# Partial-wave convergence of second-order pair energies

## Premises and notation

We use Hartree atomic units and a nonrelativistic Hamiltonian with a fixed point nucleus. Two electrons occupy real $s$ orbitals $\phi_a,\phi_b$ of $h=-\tfrac12\nabla^2+V(r)$, where $V$ is local and spherical. The potential and the orbitals are smooth for $r>0$, and the orbitals decay exponentially.

The normalised spatial pair function $\Phi(r_1,r_2)$ obeys $H_0\Phi=E_0\Phi$ with $H_0=h_1+h_2$. It is symmetric for a singlet, labelled $p=0$, and antisymmetric for a triplet, labelled $p=1$. The first-order pair function $\psi$ and the second-order pair energy are defined by

$$(H_0-E_0)\psi=-Q\,r_{12}^{-1}\Phi,\qquad E^{(2)}=\langle\Phi|r_{12}^{-1}|\psi\rangle. \tag{1}$$

As in Møller–Plesset theory, $Q$ projects the occupied orbitals out for both electrons, and $Q\psi=\psi$. All occupied orbitals are $s$ orbitals.

The angle between $\mathbf r_1$ and $\mathbf r_2$ is $\theta$, and $\lambda=l+\tfrac12$. We assume that $H_0-E_0$ is positive on every partial wave with $l\ge1$. We also assume that the expansion in $1/\lambda$ constructed below is asymptotic and may be integrated term by term.

## Problem 1. Separate the partial waves

Write $E^{(2)}$ as a sum of increments $E^{(2)}_l$. What does an orbital basis give that is radially complete but stops at angular momentum $L$?

**Solution.** Both $\Phi$ and $r_{12}$ are unchanged by a joint rotation of the electrons, so $\psi=\sum_l\psi_l(r_1,r_2)P_l(\cos\theta)$. The Laplace expansion of the interaction is

$$\frac1{r_{12}}=\sum_{l=0}^\infty v_l\,P_l(\cos\theta),\qquad v_l=\frac{r_<^{\,l}}{r_>^{\,l+1}},$$

where $r_<$ and $r_>$ are the smaller and the larger radius.

By the addition theorem, each electron has angular momentum $l$ in the term with $P_l$. Hence $H_0$ does not couple different $l$, and $Q$ acts as the identity for $l\ge1$. With $W(r_1,r_2)=V(r_1)+V(r_2)-E_0$ and $\partial_i=\partial/\partial r_i$, these waves obey

$$\left[-\frac12\sum_{i=1}^2\left(\frac1{r_i}\partial_i^2r_i-\frac{l(l+1)}{r_i^2}\right)+W\right]\psi_l=-v_l\Phi. \tag{2}$$

The integral of $P_lP_{l'}$ over the directions of both electrons is $16\pi^2\delta_{ll'}/(2l+1)$. Therefore $E^{(2)}=\sum_lE^{(2)}_l$ with

$$E^{(2)}_l=\frac{8\pi^2}{\lambda}\int_0^\infty\!\!\int_0^\infty\Phi\,v_l\,\psi_l\;r_1^2r_2^2\,dr_1\,dr_2. \tag{3}$$

Since the waves are uncoupled, the truncated basis reproduces the increments with $l\le L$ and omits the rest.

## Problem 2. Find the cusp

Near a point away from the nucleus where the electrons meet, $\psi$ has a non-smooth part $k_p\,r_{12}\Phi$. Determine $k_p$.

**Solution.** Let $\mathbf s=\mathbf r_1-\mathbf r_2$, so that $s=r_{12}$. The leading term of $\Phi$ in $\mathbf s$ is a homogeneous polynomial $Y_p$ of degree $p$: a constant for the singlet and a linear function for the triplet. In both cases $\nabla_s^2Y_p=0$ and $\mathbf s\cdot\nabla_sY_p=pY_p$, so

$$\nabla_s^2(sY_p)=Y_p\nabla_s^2s+2\,\nabla_ss\cdot\nabla_sY_p=2(p+1)\frac{Y_p}{s}.$$

The kinetic energy contains $-\nabla_s^2$, and this operator has to produce the singular term $-Y_p/s$ on the right of (1). The terms that $Q$ subtracts are smooth at such a point. Thus

$$k_p=\frac1{2(p+1)}, \tag{4}$$

which is $1/2$ for the singlet and $1/4$ for the triplet.

## Problem 3. Change variables

Rewrite (2) and (3) in terms of $\rho=\sqrt{r_1r_2}$, $x=\ln(r_1/r_2)$ and $u=\rho\,\psi_l$. Find the Legendre coefficient $R_l$ of $r_{12}$ for $l\ge1$.

**Solution.** From $r_1=\rho e^{x/2}$ and $r_2=\rho e^{-x/2}$ we get

$$v_l=\frac{e^{-\lambda|x|}}{\rho},\qquad r_1^2r_2^2\,dr_1\,dr_2=\rho^5\,d\rho\,dx.$$

The one-electron operator in round brackets in (2) equals $r_i^{-2}[(r_i\partial_i+\tfrac12)^2-\lambda^2]$, and the factor $1/\rho$ in $\psi_l=u/\rho$ removes the $\tfrac12$. With $D=\tfrac12\rho\,\partial_\rho$ we have $r_1\partial_1=D+\partial_x$ and $r_2\partial_2=D-\partial_x$. Multiplying (2) by $\rho^3$ gives

$$Ku=-S,\qquad S=\rho^2e^{-\lambda|x|}\Phi, \tag{5}$$

$$K=\cosh x\,(\lambda^2-\partial_x^2-D^2)+2\sinh x\,\partial_xD+\rho^2W.$$

The increment becomes

$$E^{(2)}_l=\frac{8\pi^2}{\lambda}\int_0^\infty\rho\,d\rho\int_{-\infty}^\infty S\,u\,dx. \tag{6}$$

Next, $r_{12}^2=2\rho^2(\cosh x-\cos\theta)$ implies $\partial_xr_{12}=\rho^2\sinh x/r_{12}$, and so $\partial_xR_l=\rho\sinh x\,e^{-\lambda|x|}$. As $|x|\to\infty$ at fixed $\rho$, $r_<$ tends to zero and $r_{12}$ loses its dependence on $\theta$, so $R_l\to0$ for $l\ge1$. Integration gives

$$R_l=-\rho\,e^{-\lambda|x|}\,\frac{\cosh x+\lambda\sinh|x|}{\lambda^2-1}. \tag{7}$$

## Problem 4. Solve for large $l$

Find the leading term of $u$ and compare it with the cusp of Problem 2.

**Solution.** Exchange of the electrons sends $x$ to $-x$, so $\Phi$ is even or odd in $x$:

$$\Phi=x^pf(\rho)\left[1+c(\rho)\,x^2+O(x^4)\right]. \tag{8}$$

For the singlet, $f=\Phi(\rho,\rho)$. For the triplet $\Phi=[\phi_a(r_1)\phi_b(r_2)-\phi_b(r_1)\phi_a(r_2)]/\sqrt2$, differentiation gives $f=\rho\,(\phi_a'\phi_b-\phi_a\phi_b')/\sqrt2$.

The factor $e^{-\lambda|x|}$ confines the source to a layer of width $1/\lambda$ around $r_1=r_2$. We therefore set $t=\lambda x$ and expand at fixed $t$ and $\rho$. Since $W$ is even in $x$, the expansions advance in powers of $\lambda^{-2}$:

$$K=\lambda^2\bar K+\tilde K+\dots,\qquad S=\lambda^{-p}\left(\bar S+\lambda^{-2}\tilde S+\dots\right),$$

$$u=\lambda^{-p-2}\left(\bar u+\lambda^{-2}\tilde u+\dots\right).$$

Here $\bar K=1-\partial_t^2$ and $\bar S=F\,t^pe^{-|t|}$, with $F=\rho^2f$. The leading equation $\bar K\bar u=-\bar S$ contains no derivative in $\rho$. Its solution is $\bar u=-F\,g_p(t)$, where

$$g_p-g_p''=t^pe^{-|t|}.$$

For $t>0$ put $g_p=q\,e^{-t}$, so that $2q'-q''=t^p$. The decaying solutions have $q=t/2+\text{const}$ for $p=0$ and $q=(t+t^2)/4+\text{const}$ for $p=1$. Parity and the continuity of $g_p$ and $g_p'$ require $g_0'(0)=0$ and $g_1(0)=0$. These conditions fix the constants, and

$$g_p=k_p\,t^p(1+|t|)\,e^{-|t|}. \tag{9}$$

In the same limit (7) becomes $R_l\simeq-\rho\lambda^{-2}(1+|t|)e^{-|t|}$. Comparison shows that $\psi_l=u/\rho\simeq k_pR_l\Phi$. To leading order, the high partial waves of $\psi$ are those of the cusp term $k_p\,r_{12}\Phi$.

## Problem 5. Obtain the increments

Find the leading dependence of $E^{(2)}_l$ on $l$ for both spin states.

**Solution.** Insert $\bar S$, $\bar u$ and $dx=dt/\lambda$ into (6):

$$E^{(2)}_l\simeq-\frac{8\pi^2AI_p}{\lambda^{2p+4}},\qquad A=\int_0^\infty\rho^5f^2\,d\rho,\qquad I_p=\int_{-\infty}^\infty t^pe^{-|t|}g_p\,dt.$$

With $\int_0^\infty t^me^{-2t}dt=m!/2^{m+1}$ we find $I_0=3/4$ and $I_1=5/16$. Hence

$$\text{singlet:}\quad E^{(2)}_l\simeq-\frac{C_0}{(l+\frac12)^4},\qquad C_0=6\pi^2A, \tag{10}$$

$$\text{triplet:}\quad E^{(2)}_l\simeq-\frac{C_1}{(l+\frac12)^6},\qquad C_1=\frac{5\pi^2}{2}A, \tag{11}$$

where each $A$ is evaluated with the $f$ of its own pair.

The angular integral supplies one power of $1/\lambda$, the width of the layer another, and the inversion of $K$ two more. For the triplet, $S$ and $u$ each carry a further power, because $\Phi$ vanishes linearly at $r_1=r_2$.

## Problem 6. Find the first correction

With $n=2p+4$, determine $b_p$ in

$$E^{(2)}_l=-\frac{C_p}{\lambda^n}\left[1-\frac{b_p}{\lambda^2}+O(\lambda^{-4})\right]. \tag{12}$$

**Solution.** Expanding (5) and (8) one order further gives $\tilde S=c\,t^2\bar S$ and

$$\tilde K=\tfrac12t^2\bar K-D^2+2t\,\partial_tD+\rho^2W(\rho,\rho).$$

The next equation is $\bar K\tilde u=-\tilde S-\tilde K\bar u$. The operator $\bar K$ is symmetric in the product $(y,z)=\iint yz\,\rho\,d\rho\,dt$, so

$$(\bar S,\tilde u)=-(\bar u,\bar K\tilde u)=(\bar u,\tilde S)+(\bar u,\tilde K\bar u).$$

The leading term $(\bar S,\bar u)=-AI_p$ in (6) therefore receives the addition $\lambda^{-2}[2(\bar u,\tilde S)+(\bar u,\tilde K\bar u)]$, which does not involve $\tilde u$.

Two more integrals over the whole $t$ axis enter:

$$M_p=\int t^{p+2}e^{-|t|}g_p\,dt,\qquad G_p=\int g_p^2\,dt.$$

From (9), $M_0=5/8$, $M_1=21/16$, $G_0=5/8$ and $G_1=7/32$. For the mixed derivative in $\tilde K$, integration by parts gives $2\int t\,g_pg_p'\,dt=-G_p$ and $\int\rho F\,DF\,d\rho=-A/2$.

Let $\langle\cdots\rangle$ denote the average over $\rho$ with weight $\rho^5f^2/A$, and define $w=\rho^2W(\rho,\rho)-(D^2F)/F$. The products $f^2c$ and $f^2w$ stay finite at any node of $f$. Collecting the terms,

$$b_p=\frac{M_p\left(\frac12-2\langle c\rangle\right)+G_p\left(\frac12+\langle w\rangle\right)}{I_p}. \tag{13}$$

## Problem 7. Sum the omitted waves

Find the truncation error $\Delta_L=\sum_{l\le L}E^{(2)}_l-E^{(2)}$ for large $L$.

**Solution.** The omitted values $\lambda=L+\tfrac32,\,L+\tfrac52,\dots$ are the midpoints of unit intervals that start at $L+1$. The midpoint form of the Euler–Maclaurin formula gives

$$\sum_{l>L}\lambda^{-n}=\frac{1}{(n-1)(L+1)^{n-1}}-\frac{n}{24\,(L+1)^{n+1}}+O\!\left((L+1)^{-n-3}\right).$$

Applying this to both terms of (12) yields

$$\Delta_L=\frac{C_p}{(n-1)(L+1)^{n-1}}\left[1-\frac{d_p}{(L+1)^2}+O\!\left((L+1)^{-4}\right)\right], \tag{14}$$

$$d_p=(n-1)\left(\frac n{24}+\frac{b_p}{n+1}\right).$$

The truncated energy approaches its limit from above. The error falls as $(L+1)^{-3}$ for a singlet pair and as $(L+1)^{-5}$ for a triplet pair. In the variable $L+1$, the first correction is two powers smaller than the leading term.

## Problem 8. Apply the result to a two-electron ion at large $Z$

Evaluate the increments and truncation errors for $1s^2\,{}^1S$ and $1s2s\,{}^3S$, taking $Z\to\infty$ at fixed $l$. Estimate the $L$ at which each error drops below 10⁻⁶ hartree.

**Solution.** With lengths measured in units of $1/Z$, the Hamiltonian is

$$H=Z^2\left(H_0+\frac1{Z\,r_{12}}\right),\qquad V=-\frac1r.$$

The second-order energy carries the factor $Z^2\cdot Z^{-2}$, so its value in hartree is independent of $Z$. The Coulomb and exchange terms of the scaled Fock operator carry a factor $1/Z$. As $Z\to\infty$, the Møller–Plesset pair equation therefore becomes (1) with hydrogenic orbitals. For the triplet, the reference is the determinant with both spins up.

The orbitals are $\phi_{1s}=e^{-r}/\sqrt\pi$ and $\phi_{2s}=(2-r)e^{-r/2}/(4\sqrt{2\pi})$, which give

$$\Phi_{1s^2}=\frac{e^{-r_1-r_2}}{\pi},\qquad \Phi_{1s2s}=\frac{(2-r_2)e^{-r_1-r_2/2}-(2-r_1)e^{-r_2-r_1/2}}{8\pi}.$$

Expansion in $x$ according to (8) supplies the ingredients:

| Quantity | $1s^2\,{}^1S$ | $1s2s\,{}^3S$ |
|---|---|---|
| $E_0$ | $-1$ | $-5/8$ |
| $f$ | $e^{-2\rho}/\pi$ | $\rho^2e^{-3\rho/2}/(16\pi)$ |
| $c$ | $-\rho/4$ | $(\rho^2-14\rho+16)/96$ |
| $w$ | $\rho/2-1$ | $(\rho^2+22\rho-64)/16$ |
| $\langle\rho\rangle$ | $3/2$ | $10/3$ |
| $\langle\rho^2\rangle$ | $21/8$ | $110/9$ |

In partial wave $l$ the lowest eigenvalue of $H_0$ is $-1/(l+1)^2$. For $l\ge1$ this lies above both values of $E_0$, so the positivity premise holds.

Equations (10) and (11) give, in hartree,

$$C_0=6\pi^2\,\frac{5!}{\pi^2\,4^6}=\frac{45}{256},\qquad C_1=\frac{5\pi^2}{2}\,\frac{9!}{(16\pi)^2\,3^{10}}=\frac{175}{2916}.$$

Equations (13) and (14) give $b_0=d_0=5/4$ for the singlet. For the triplet they give $b_1$ = 5.007 and $d_1$ = 4.826. For the ground state, then,

$$E^{(2)}_l=-\frac{45}{256\,(l+\frac12)^4}\left[1-\frac{5}{4(l+\frac12)^2}+\dots\right],$$

$$\Delta_L=\frac{15}{256\,(L+1)^3}\left[1-\frac5{4(L+1)^2}+\dots\right],$$

and for the triplet

$$E^{(2)}_l=-\frac{175}{2916\,(l+\frac12)^6}\left[1-\frac{b_1}{(l+\frac12)^2}+\dots\right],$$

$$\Delta_L=\frac{35}{2916\,(L+1)^5}\left[1-\frac{d_1}{(L+1)^2}+\dots\right].$$

Keeping the two displayed terms gives these truncation errors in hartree:

| $L$ | $1s^2\,{}^1S$ | $1s2s\,{}^3S$ |
|---|---|---|
| 4 | 4.45 × 10⁻⁴ | 3.10 × 10⁻⁶ |
| 9 | 5.79 × 10⁻⁵ | 1.14 × 10⁻⁷ |
| 19 | 7.30 × 10⁻⁶ | 3.71 × 10⁻⁹ |

For large $L$, doubling $L+1$ divides the singlet error by 8 and the triplet error by 32. By the two-term estimates, the error drops below 10⁻⁶ hartree at $L$ = 6 for $1s2s\,{}^3S$ and at $L$ = 38 for $1s^2\,{}^1S$.

The triplet error lies below the singlet error and falls more steeply, so it crosses the horizontal line at 10⁻⁶ hartree at a much smaller $L$. The figure shows $\Delta_L$ from (14) against $L+1$ for $Z\to\infty$, on logarithmic axes where the leading terms are straight lines of slope $-3$ for the singlet and $-5$ for the triplet. The two-term estimates approach these lines from below, and the correction is noticeable only at small $L$, mainly for the triplet.

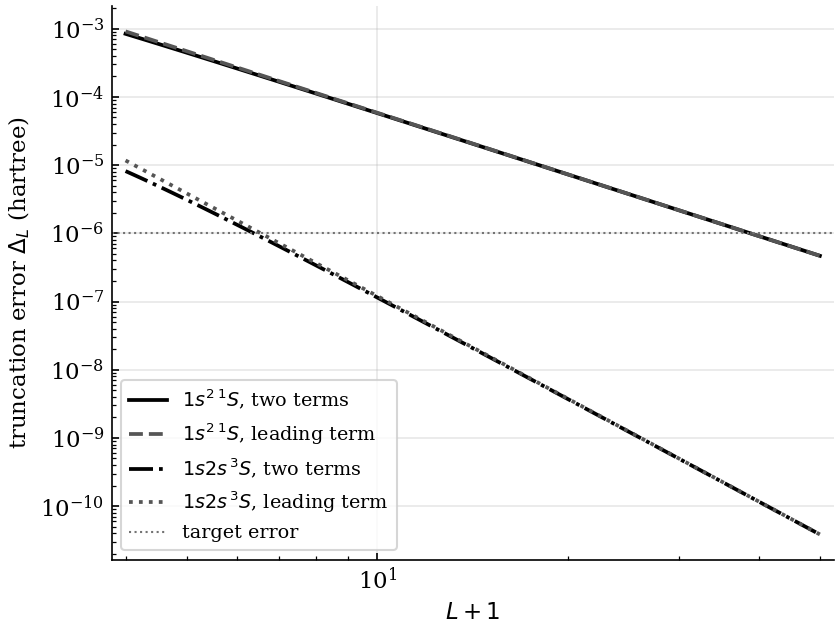

